# Can I use Moseley's screening constant for the L₂–L₃ edge separation of molybdenum?

I want the interval between the L₂ ($2p_{1/2}$) and L₃ ($2p_{3/2}$) edges for $Z$ = 42. In hartree, the screened doublet formula is

$$\Delta E=\frac{(Z-\sigma)^4\alpha^2}{32}\left[1+\frac58(Z-\sigma)^2\alpha^2+\dots\right].\tag{1}$$

I already have an assumed Moseley constant for the Lα line, $\sigma_L$ = 7.4. That line ends on the $2p$ shell, so can I put $\sigma=\sigma_L$?

## Answer

No. Moseley's constant describes an energy difference between two shells, whereas the doublet measures the electric field within one shell.

I use atomic units (1 hartree = 27.211 eV), with $\alpha$ the fine-structure constant. Electrons occupy frozen one-electron levels in a central field around a point nucleus. An edge energy is minus the level energy, so $\Delta E=E(2p_{3/2})-E(2p_{1/2})$.

### The wrong attempt

**This calculation is wrong, and so is its result.**

1. Moseley's law for Lα ($3d\to2p$, fine structure omitted) reads $h\nu_L=\tfrac12\left(\tfrac14-\tfrac19\right)(Z-\sigma_L)^2$, which gives 2.26 keV.
2. "Therefore the $2p$ electron moves in the field of a charge $Z-\sigma_L$ = 34.6."
3. Equation (1) then gives 64.9 eV times a bracket of 1.040, or **67.5 eV (wrong)**.

### The symptom

The same interval separates two pairs of lines. Kα₁ and Kα₂ go from $2p_{3/2}$ and $2p_{1/2}$ to $1s$. Lβ₁ and Lα₂ go from $3d_{3/2}$ to $2p_{1/2}$ and $2p_{3/2}$. The shared level cancels in each pair:

$$h\nu(K\alpha_1)-h\nu(K\alpha_2)=\Delta E=h\nu(L\beta_1)-h\nu(L\alpha_2).$$

The reasoning of step 2 applies equally to Kα, whose Moseley law is $h\nu_K=\tfrac38(Z-\sigma_K)^2$. With an assumed $\sigma_K$ = 1, equation (1) gives 135 eV. The recipe thus returns two values for one interval, and they differ by a factor of 2.00.

### The faulty line

It is step 2. By Gauss's law, spherical charge inside an orbit weakens the field, while charge outside it adds a constant to the potential energy. Model the potential energy of the $2p$ electron accordingly:

$$V(r)=-\frac{\zeta}{r}+U,\qquad \zeta=Z-\sigma,$$

with $U$ constant. The nonrelativistic level is $E_{2p}=U-\zeta^2/8$.

The $1s$ and $3d$ electrons lie at other radii and need not be screened in the same way. Write their energies with offsets from the levels of this potential:

$$E_{1s}=U-\frac{\zeta^2}{2}+\delta_K,\qquad E_{3d}=U-\frac{\zeta^2}{18}+\delta_L.$$

Equating $E_{2p}-E_{1s}$ and $E_{3d}-E_{2p}$ to the two Moseley expressions gives

$$(Z-\sigma_K)^2=\zeta^2-\frac83\delta_K,\qquad (Z-\sigma_L)^2=\zeta^2+\frac{72}{5}\delta_L.\tag{2}$$

Step 2 silently sets $\delta_L=0$. If the offset is not zero, the recipe imports a property of the $3d$ level into an interval between two $2p$ levels.

### The mended derivation

At order $\alpha^2$, the term that separates $j=l\pm\tfrac12$ for $l\ge1$ is the spin–orbit coupling

$$H_{so}=\frac{\alpha^2}{2}\,\frac1r\frac{dV}{dr}\,\mathbf L\cdot\mathbf S=\frac{\alpha^2\zeta}{2r^3}\,\mathbf L\cdot\mathbf S.$$

The constant $U$ drops out of the derivative and leaves the orbitals hydrogenic, so

$$\langle r^{-3}\rangle=\frac{\zeta^3}{n^3\,l(l+\frac12)(l+1)}.$$

The eigenvalues of $\mathbf L\cdot\mathbf S$ are $l/2$ and $-(l+1)/2$, which differ by $l+\tfrac12$. Hence

$$\Delta E=\frac{\zeta^4\alpha^2}{2n^3\,l(l+1)}.$$

One power of $\zeta$ comes from the field and three from the size of the orbital. For $n=2$, $l=1$ this is $\zeta^4\alpha^2/32$.

For the higher orders, put $x=(\zeta\alpha)^2<1$ and $k=j+\tfrac12$. The Dirac–Coulomb levels, shifted by $U$ and without the rest energy, are

$$E_{nj}=U+\frac1{\alpha^2}\left\{\left[1+\frac{x}{\left(n-k+\sqrt{k^2-x}\right)^2}\right]^{-1/2}-1\right\}.$$

For $n=2$, subtracting $k=1$ from $k=2$ leaves

$$\Delta E=\frac1{\alpha^2}\left[\sqrt{1-\frac x4}-\sqrt{\frac{1+\sqrt{1-x}}{2}}\right]=\frac{x^2}{32\alpha^2}\left[1+\frac58x+\dots\right].\tag{3}$$

This is equation (1), and its $\sigma$ is the one that sets the field acting on the $2p$ electron. None of $U$, $\delta_K$ and $\delta_L$ appears.

### The size of the error

Take an assumed doublet constant $\sigma$ = 3.5. Because the screening constants are assumed, the numbers below belong to the model with $Z$ = 42 and are not measurements on molybdenum.

By equation (2), this $\sigma$ is compatible with both Moseley constants, with $\delta_K$ = −2.03 keV and $\delta_L$ = −0.539 keV. Both line pairs now have the same splitting, and the contradiction is gone.

The screening constant inserted in the doublet formula is varied in the figure at fixed $Z$ = 42, for both the closed form (3) and its leading term. The closed form falls from 135.6 eV at $\sigma_K$ = 1, through the model's separation of 104.7 eV at $\sigma$ = 3.5, to 67.6 eV at $\sigma_L$ = 7.4. Borrowing either Moseley constant shifts the result far more than dropping the higher orders, which is the small gap between the two curves.

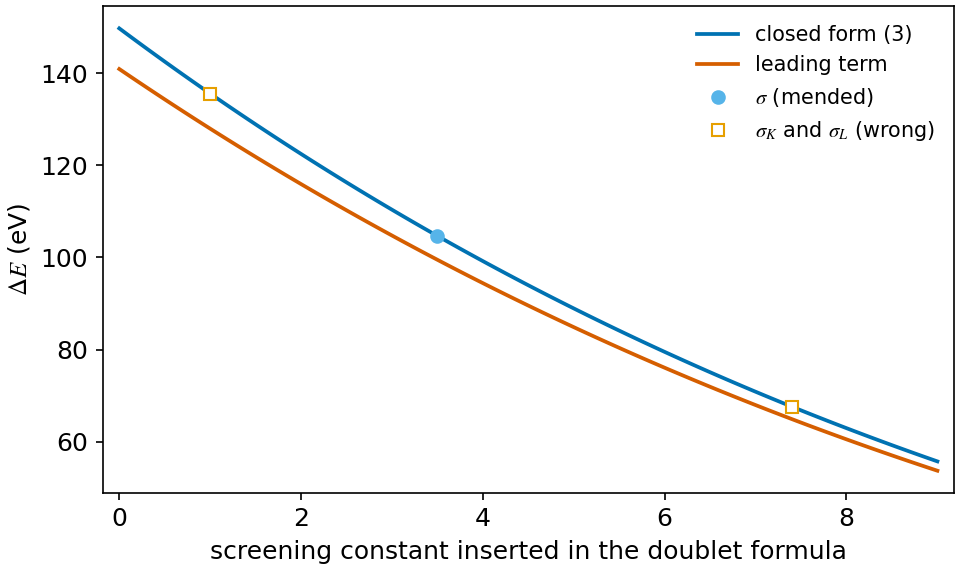

| Constant used | Effective charge | Leading term (eV) | Two terms (eV) | Closed form (3) (eV) | Error of closed form |
|---|---|---|---|---|---|
| $\sigma$ (mended) | 38.5 | 99.5 | 104.4 | **104.7** | reference |
| $\sigma_L$ (wrong) | 34.6 | 64.9 | 67.5 | 67.6 | -35.4 % |
| $\sigma_K$ (wrong) | 41.0 | 128.0 | 135.1 | 135.6 | +29.5 % |

The fourth power magnifies the slip. At leading order $d\ln\Delta E/d\sigma=-4/\zeta$, a loss of 10.4 % per unit of screening, and

$$\frac{\Delta E_{\text{wrong}}}{\Delta E}=\left(\frac{Z-\sigma_L}{Z-\sigma}\right)^4=\left(1+\frac{72\,\delta_L}{5\zeta^2}\right)^2,$$

which equals 0.652. Keeping all orders of equation (3) does not repair it: the Lα constant gives 67.6 eV against the model's L₂–L₃ separation of **104.7 eV**, too small by 37.1 eV.